\section*{Suppression of $T_c$ by nonmagnetic impurities in an anisotropic superconductor}

\subsection*{Statement}

Nonmagnetic impurities with scattering time $\tau$ lower the transition temperature of a weak-coupling superconductor from $T_{c0}$ to the value $T_c$ given by
\begin{equation}\label{main}
\ln\frac{T_{c0}}{T_c}=\Omega\left[\psi\!\left(\frac12+\frac{\Gamma}{2\pi k_BT_c}\right)-\psi\!\left(\frac12\right)\right],
\end{equation}
where $\psi$ is the digamma function and
\begin{equation}\label{defs}
\Gamma=\frac{\hbar}{2\tau},\qquad \Omega=1-\frac{\langle\Delta\rangle^2}{\langle\Delta^2\rangle}.
\end{equation}
Here $\Delta(\mathbf k)$ is the gap function. The brackets denote the average over all sheets of the Fermi surface, weighted with the local density of states and normalized to $\langle1\rangle=1$.

An isotropic gap has $\Omega=0$ and keeps its transition temperature. To first order in $\Gamma$, an anisotropic gap gives
\begin{equation}\label{slope}
k_B(T_c-T_{c0})=-\frac{\pi}{4}\,\Omega\,\Gamma .
\end{equation}
A gap that belongs to an irreducible representation of the point group other than the identity representation (non-$s$-wave pairing) has $\Omega=1$. For $\Omega=1$ the transition temperature vanishes at
\begin{equation}\label{crit}
\Gamma_c=\frac{\pi}{2e^{\gamma}}\,k_BT_{c0}=0.882\,k_BT_{c0},
\end{equation}
with $\gamma$ Euler's constant. For $0<\Omega<1$, Eq.~\eqref{main} has a positive solution $T_c$ at every $\Gamma$.

\subsection*{Premises}

\begin{enumerate}
\item The pairing is spin-singlet and is treated in mean-field theory. The interaction is separable, proportional to $\phi(\mathbf k)\phi(\mathbf k')$, with $\phi$ real and $\langle\phi^2\rangle=1$. Its dimensionless strength is $\lambda>0$.
\item The interaction acts at Matsubara energies $\omega_n=(2n+1)\pi k_BT$ with $|\omega_n|<E_c$. The limit $E_c\gg k_BT_{c0}$, $E_c\gg\Gamma$ is taken.
\item The band energy $\xi$ is measured from the Fermi level and is integrated symmetrically over all real values, with a constant density of states $N_0$ per spin and volume.
\item The impurities are randomly placed, have number density $n_i$ and are treated in the self-consistent Born approximation. Their matrix element $u$ is independent of momentum, so it is the same within a sheet and between sheets. The golden rule gives $\hbar/\tau=2\pi n_iN_0u^2$, that is, $\Gamma=\pi n_iN_0u^2$.
\item The impurities leave $\lambda$, $\phi$, $E_c$ and $N_0$ unchanged, and the averaged gap is uniform in space. $T_c$ is the temperature at which the linearized gap equation has a nonzero solution.
\end{enumerate}

\subsection*{Problem 1. The impurity self-energy}

Let $\sigma_1$ and $\sigma_3$ be Pauli matrices in particle--hole space, and write the impurity-averaged Green function as $G^{-1}=i\tilde\omega_n-\xi\sigma_3-\tilde\Delta_n(\mathbf k)\sigma_1$. Show that
\begin{equation}\label{ren}
\tilde\omega_n=\omega_n+\Gamma\left\langle\frac{\tilde\omega_n}{E_n}\right\rangle,\qquad
\tilde\Delta_n=\Delta+\Gamma\left\langle\frac{\tilde\Delta_n}{E_n}\right\rangle,
\end{equation}
where $E_n=(\tilde\omega_n^2+\tilde\Delta_n^2)^{1/2}$.

\paragraph{Solution.} Since $\sigma_1$ and $\sigma_3$ anticommute and square to unity,
\begin{equation}
G=-\frac{i\tilde\omega_n+\xi\sigma_3+\tilde\Delta_n\sigma_1}{\xi^2+E_n^2}.
\end{equation}
A nonmagnetic potential acts with opposite signs on particles and holes, so its vertex is $u\sigma_3$. The first-order self-energy $n_iu\sigma_3$ is absorbed in the chemical potential. In the second-order term, the part odd in $\xi$ integrates to zero, $\sigma_3\sigma_1\sigma_3=-\sigma_1$, and $\int d\xi/(\xi^2+E_n^2)=\pi/E_n$. Hence
\begin{equation}
\Sigma=n_iu^2N_0\left\langle\int d\xi\,\sigma_3G\sigma_3\right\rangle
=-\Gamma\left\langle\frac{i\tilde\omega_n-\tilde\Delta_n\sigma_1}{E_n}\right\rangle .
\end{equation}
Insert this in the Dyson equation $G^{-1}=i\omega_n-\xi\sigma_3-\Delta\sigma_1-\Sigma$. The coefficients of the unit matrix and of $\sigma_1$ give the two equations~\eqref{ren}.

\subsection*{Problem 2. The pair amplitude at the transition}

Show that, to first order in $\Delta$ and for $\omega_n>0$, the pair amplitude $f_n=\tilde\Delta_n/E_n$ is
\begin{equation}\label{amp}
f_n(\mathbf k)=\frac{\langle\Delta\rangle}{\omega_n}+\frac{\Delta(\mathbf k)-\langle\Delta\rangle}{\omega_n+\Gamma}.
\end{equation}

\paragraph{Solution.} To this order $E_n=|\tilde\omega_n|$. On the branch that reduces to $\tilde\omega_n=\omega_n$ at $\Gamma=0$, Eqs.~\eqref{ren} become
\begin{equation}
\tilde\omega_n=\omega_n+\Gamma,\qquad
\tilde\Delta_n=\Delta+\frac{\Gamma\langle\tilde\Delta_n\rangle}{\omega_n+\Gamma}.
\end{equation}
The average of the second equation gives $\langle\tilde\Delta_n\rangle/(\omega_n+\Gamma)=\langle\Delta\rangle/\omega_n$. Therefore $\tilde\Delta_n=\Delta+\Gamma\langle\Delta\rangle/\omega_n$. Division by $\omega_n+\Gamma$ and the identity
\begin{equation}
\frac{\Gamma}{\omega_n(\omega_n+\Gamma)}=\frac1{\omega_n}-\frac1{\omega_n+\Gamma}
\end{equation}
yield Eq.~\eqref{amp}. Scattering thus leaves the mean of the pair amplitude unchanged and damps the deviation from the mean.

\subsection*{Problem 3. The equation for $T_c$}

Under premises 1 and 2 the gap equation is
\begin{equation}\label{gap}
\Delta(\mathbf k)=\lambda\,\phi(\mathbf k)\,2\pi k_BT\sum_{0<\omega_n<E_c}\langle\phi f_n\rangle .
\end{equation}
Derive Eq.~\eqref{main} from it.

\paragraph{Solution.} Equation~\eqref{gap} makes $\Delta$ proportional to $\phi$. Thus $\Omega=1-\langle\phi\rangle^2$, independent of $\Gamma$. Insert Eq.~\eqref{amp}, cancel the amplitude of $\Delta$, and define $x=\Gamma/(2\pi k_BT_c)$. The result is
\begin{equation}\label{lin}
\frac1\lambda=\sum_{n=0}^{M-1}\left[\frac{1-\Omega}{n+\frac12}+\frac{\Omega}{n+\frac12+x}\right],
\end{equation}
where $M$ is the integer nearest to $E_c/(2\pi k_BT_c)$. With $\psi(\frac12)=-\gamma-\ln4$ and $\psi(M+\frac12)-\ln M\to0$ for large $M$,
\begin{equation}
\sum_{n=0}^{M-1}\frac1{n+\frac12}=\psi\!\left(M+\tfrac12\right)-\psi\!\left(\tfrac12\right)\simeq\ln\frac{2e^\gamma E_c}{\pi k_BT_c}.
\end{equation}
The rest of the sum in Eq.~\eqref{lin} converges. For $M\to\infty$ and $x/M\simeq\Gamma/E_c\to0$ it equals $-\Omega g(x)$, where the series for the digamma function gives
\begin{equation}\label{gdef}
g(x)=\sum_{n=0}^\infty\left[\frac1{n+\frac12}-\frac1{n+\frac12+x}\right]=\psi\!\left(\tfrac12+x\right)-\psi\!\left(\tfrac12\right).
\end{equation}
The conditions with and without impurities are therefore
\begin{equation}
\frac1\lambda=\ln\frac{2e^\gamma E_c}{\pi k_BT_c}-\Omega g(x),\qquad
\frac1\lambda=\ln\frac{2e^\gamma E_c}{\pi k_BT_{c0}} .
\end{equation}
Subtraction removes $\lambda$ and $E_c$ and leaves $\ln(T_{c0}/T_c)=\Omega g(x)$, which is Eq.~\eqref{main}. For $\Omega=0$ it gives $T_c=T_{c0}$, which is Anderson's theorem.

\subsection*{Problem 4. The range of $\Omega$ and the role of symmetry}

Prove the following statements.
\begin{enumerate}
\item[(a)] $0\le\Omega\le1$, and $\Omega=1$ for non-$s$-wave pairing.
\item[(b)] Two sheets that carry the fractions $w$ and $1-w$ of the density of states, with constant gaps $\Delta_1$ and $r\Delta_1$, have
\begin{equation}\label{two}
\Omega=\frac{w(1-w)(1-r)^2}{w+(1-w)r^2}.
\end{equation}
\item[(c)] A gap of one sign with $0<a\le\Delta\le b$ obeys the attainable bound
\begin{equation}\label{bound}
\Omega\le\left(\frac{b-a}{b+a}\right)^2 .
\end{equation}
\end{enumerate}

\paragraph{Solution.} (a) The definition~\eqref{defs} gives $\Omega\le1$. Written as $\Omega=\langle(\Delta-\langle\Delta\rangle)^2\rangle/\langle\Delta^2\rangle$, it gives $\Omega\ge0$. The Fermi-surface average is invariant under each operation $R$ of the point group, so $\Delta(\mathbf k)$ may be replaced in $\langle\Delta\rangle$ by the mean of $\Delta(R\mathbf k)$ over the group. That mean is the projection on the identity representation. It vanishes for a function belonging to any other irreducible representation, and then $\Omega=1$.

(b) The mean square is $\Delta_1^2[w+(1-w)r^2]$ and the variance is $\Delta_1^2w(1-w)(1-r)^2$. Their ratio is Eq.~\eqref{two}. At $r=-w/(1-w)$ the mean gap vanishes, so a sign-changing $s$-wave state can also have $\Omega=1$.

(c) Put $m=\langle\Delta\rangle$. From $\langle(\Delta-a)(b-\Delta)\rangle\ge0$ follows $\langle\Delta^2\rangle\le(a+b)m-ab$. From $[(a+b)m-2ab]^2\ge0$ follows $(a+b)m-ab\le(a+b)^2m^2/(4ab)$. Together they give $m^2/\langle\Delta^2\rangle\ge4ab/(a+b)^2$, which is Eq.~\eqref{bound}. Equation~\eqref{two} with $r=b/a$ and $w=b/(a+b)$ attains the bound.

\subsection*{Problem 5. Uniqueness and initial slope}

For $\Omega>0$, show that Eq.~\eqref{main} has at most one solution at each $\Gamma$, that $T_c$ decreases as $\Gamma$ increases, and that Eq.~\eqref{slope} holds.

\paragraph{Solution.} With $x\ge0$ as parameter, the solutions of Eq.~\eqref{main} form the curve
\begin{equation}\label{par}
\frac{T_c}{T_{c0}}=e^{-\Omega g(x)},\qquad
\frac{\Gamma}{k_BT_{c0}}=2\pi x\,e^{-\Omega g(x)} .
\end{equation}
The function $(y+x)^{-2}$ is strictly convex in $y$, so its value at $y=n+\frac12$ is less than its integral from $n$ to $n+1$. For $x>0$ this gives
\begin{equation}
0<g'(x)=\sum_{n=0}^\infty\frac1{(n+\frac12+x)^2}<\int_0^\infty\frac{dy}{(y+x)^2}=\frac1x .
\end{equation}
Hence $T_c$ falls strictly with $x$, while $d\ln\Gamma/d\ln x=1-\Omega xg'(x)$ is positive. Each $\Gamma$ therefore belongs to at most one $x$, and $T_c$ decreases with $\Gamma$.

At $x=0$ the series is $g'(0)=\pi^2/2$. To first order in $\Gamma$, Eq.~\eqref{main} reads
\begin{equation}
\frac{T_{c0}-T_c}{T_{c0}}=\Omega\,\frac{\pi^2}{2}\,\frac{\Gamma}{2\pi k_BT_{c0}},
\end{equation}
which is Eq.~\eqref{slope}.

\subsection*{Problem 6. Strong scattering}

Show that for $\Omega=1$ there is no transition at $\Gamma\ge\Gamma_c$, and that as $\Gamma$ approaches $\Gamma_c$ from below,
\begin{equation}\label{edge}
k_BT_c\simeq\frac{\sqrt6}{\pi}\,\Gamma_c\left(1-\frac{\Gamma}{\Gamma_c}\right)^{1/2}.
\end{equation}
Show that for $0<\Omega<1$ the transition persists, with
\begin{equation}\label{tail}
\frac{T_c}{T_{c0}}\simeq\left(\frac{\Gamma_c}{\Gamma}\right)^{\Omega/(1-\Omega)}\qquad(\Gamma_c\ll\Gamma\ll E_c).
\end{equation}

\paragraph{Solution.} The asymptotic series of the digamma function gives
\begin{equation}\label{asym}
g(x)=\ln(4e^\gamma x)+\frac1{24x^2}+O(x^{-4}),\qquad
4e^\gamma x=\frac{\Gamma}{\Gamma_c}\,\frac{T_{c0}}{T_c},
\end{equation}
with $\Gamma_c$ defined by Eq.~\eqref{crit}.

For $\Omega=1$ and $x\to\infty$, Eq.~\eqref{par} gives $T_c\to0$ and $\Gamma/(k_BT_{c0})\to2\pi/(4e^\gamma)$, that is, $\Gamma\to\Gamma_c$. Since $\Gamma$ increases strictly with $x$, no solution exists at $\Gamma\ge\Gamma_c$. When Eq.~\eqref{asym} is inserted in Eq.~\eqref{main}, the terms $\ln(T_{c0}/T_c)$ cancel and leave
\begin{equation}
\ln\frac{\Gamma_c}{\Gamma}\simeq\frac1{24x^2}=\frac{\pi^2}{6}\left(\frac{k_BT_c}{\Gamma}\right)^2 .
\end{equation}
To leading order in $1-\Gamma/\Gamma_c$ this is Eq.~\eqref{edge}.

For $0<\Omega<1$, Eq.~\eqref{par} makes $\Gamma$ grow without bound as $x^{1-\Omega}$. Every $\Gamma$ then belongs to a finite $x$ and a positive $T_c$. At large $x$, the logarithm in Eq.~\eqref{asym} gives $(1-\Omega)\ln(T_{c0}/T_c)\simeq\Omega\ln(\Gamma/\Gamma_c)$, which is Eq.~\eqref{tail}.

\subsection*{Problem 7. A model for electron-irradiated KFe$_2$As$_2$}

Represent the irradiated crystal by a model superconductor that obeys premises 1 to 5. Its parameters are assumed, and the results belong to the model. Assume tetragonal symmetry, two cylindrical Fermi sheets with $w=0.5$, a clean transition temperature $T_{c0}=3.5$~K, and an in-plane plasma energy $\hbar\omega_p=1.0$~eV. Assume that all scatterers are point defects made by the beam. They produce a residual resistivity $\rho_0=\kappa Q$, where $Q$ is the incident charge per area and $\kappa$ is assumed to be $1.0\ \mu\Omega$\,cm per C/cm$^2$. Consider three assumed gaps:
\begin{itemize}
\item a $d$-wave gap proportional to $\cos2\theta$ on both sheets, with $\theta$ the azimuth of $\mathbf k$;
\item an $s_\pm$ gap with $r=-0.5$;
\item an $s_{++}$ gap with $r=0.5$.
\end{itemize}
(a) Find the initial slope $dT_c/d\rho_0$ and the dose that destroys $d$-wave superconductivity. (b) Tabulate $T_c$ against dose. (c) For a gap of unknown form in the same model, take a made-up reading $T_c=3.0$~K at $Q=1$~C/cm$^2$. Find $\Omega$ and decide whether the gap must change sign.

\paragraph{Solution.} (a) For momentum-independent scattering the transport time equals $\tau$ on both sheets. The Drude formula in SI units, $\rho_0=1/(\varepsilon_0\omega_p^2\tau)$, and Eq.~\eqref{slope} give
\begin{equation}\label{drude}
\Gamma=\frac{\hbar\varepsilon_0\omega_p^2}{2}\,\rho_0,\qquad
\left.\frac{dT_c}{d\rho_0}\right|_{\rho_0=0}=-\frac{\pi\hbar\varepsilon_0\omega_p^2}{8k_B}\,\Omega .
\end{equation}
The initial slope thus fixes the product $\Omega\omega_p^2$. In the model, each $\mu\Omega$\,cm adds $0.0673$~meV to $\Gamma$, and $T_c$ initially falls by $\Omega$ times $0.613$~K per $\mu\Omega$\,cm.

The $d$-wave gap changes sign under a rotation by $\pi/2$, so $\Omega=1$. Equation~\eqref{crit} gives $\Gamma_c=0.266$~meV. By Eq.~\eqref{drude} this corresponds to $\rho_0=3.95\ \mu\Omega$\,cm and to the dose $Q_c=3.95$~C/cm$^2$.

(b) Equation~\eqref{two} supplies $\Omega$ for the two $s$-wave gaps. Solving Eq.~\eqref{main} with $\Gamma$ from Eq.~\eqref{drude} gives the following transition temperatures.
\begin{center}
\begin{tabular}{ccccc}
\hline
$Q$ (C/cm$^2$) & $\Gamma/\Gamma_c$ & $T_c$ (K), $d$ & $T_c$ (K), $s_\pm$ & $T_c$ (K), $s_{++}$\\
 & & $\Omega=1$ & $\Omega=0.90$ & $\Omega=0.10$\\
\hline
1 & 0.253 & 2.87 & 2.94 & 3.44\\
2 & 0.506 & 2.18 & 2.35 & 3.39\\
3 & 0.759 & 1.39 & 1.72 & 3.34\\
5 & 1.26 & 0 & 0.37 & 3.26\\
\hline
\end{tabular}
\end{center}
At the lowest dose the $d$ and $s_\pm$ values differ by $0.069$~K. The highest dose exceeds $Q_c$: the $d$-wave state has no transition there, while both $s$-wave states retain one.

At what dose does $T_c$ tell the three gaps apart? The plot shows the solution of Eq.~\eqref{main} against $Q$ for the $d$-wave ($\Omega=1$), $s_\pm$ ($\Omega=0.90$) and $s_{++}$ ($\Omega=0.10$) gaps, with $T_{c0}=3.5$~K, $\hbar\omega_p=1.0$~eV and $\kappa$ fixed as above. The $s_{++}$ curve stands apart from the start by its small slope, whereas the other two run close together at low dose and separate widely only near $Q_c=3.95$~C/cm$^2$, where the $d$-wave curve drops to zero with the square-root edge of Eq.~\eqref{edge} and the $s_\pm$ curve continues into a tail.

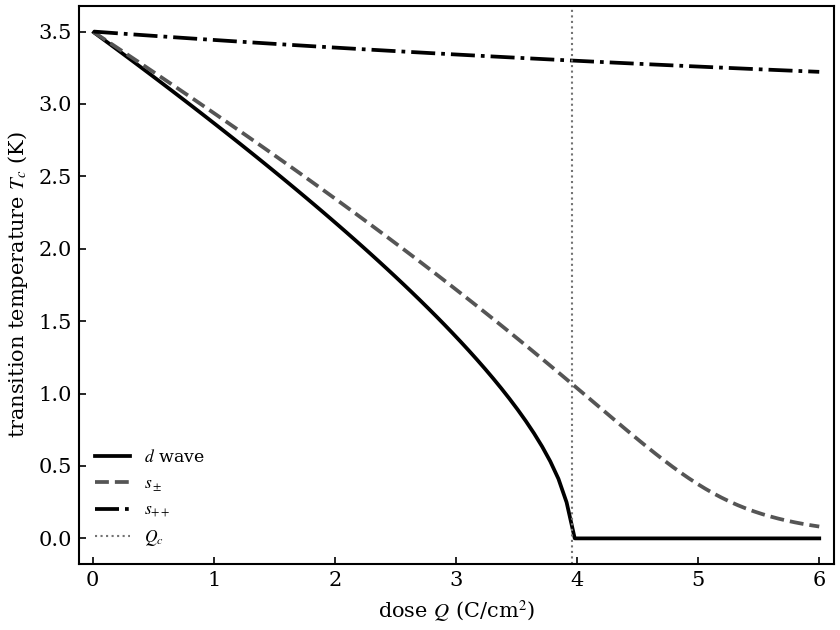

(c) The reading gives $x=0.0414$, and Eq.~\eqref{main} yields
\begin{equation}
\Omega=\frac{\ln(T_{c0}/T_c)}{g(x)}=0.807.
\end{equation}
Since $\Omega<1$, the mean gap is nonzero, and by Problem 4(a) non-$s$-wave pairing is excluded for this reading within the model. By Eq.~\eqref{bound}, a gap of one sign without zeros requires a ratio of largest to smallest value
\begin{equation}
\frac ba\ge\frac{1+\sqrt\Omega}{1-\sqrt\Omega}=18.7.
\end{equation}
If the gap is constant on each sheet, Eq.~\eqref{two} with $w=\frac12$ becomes $\Omega=\frac12-r/(1+r^2)$, which is at most $\frac12$ for $r\ge0$. The value inferred from the reading exceeds $\frac12$. The gap must therefore either change sign between the sheets or vary within a sheet, and if it keeps one sign without zeros it must vary by a factor of at least $18.7$ over the Fermi surface.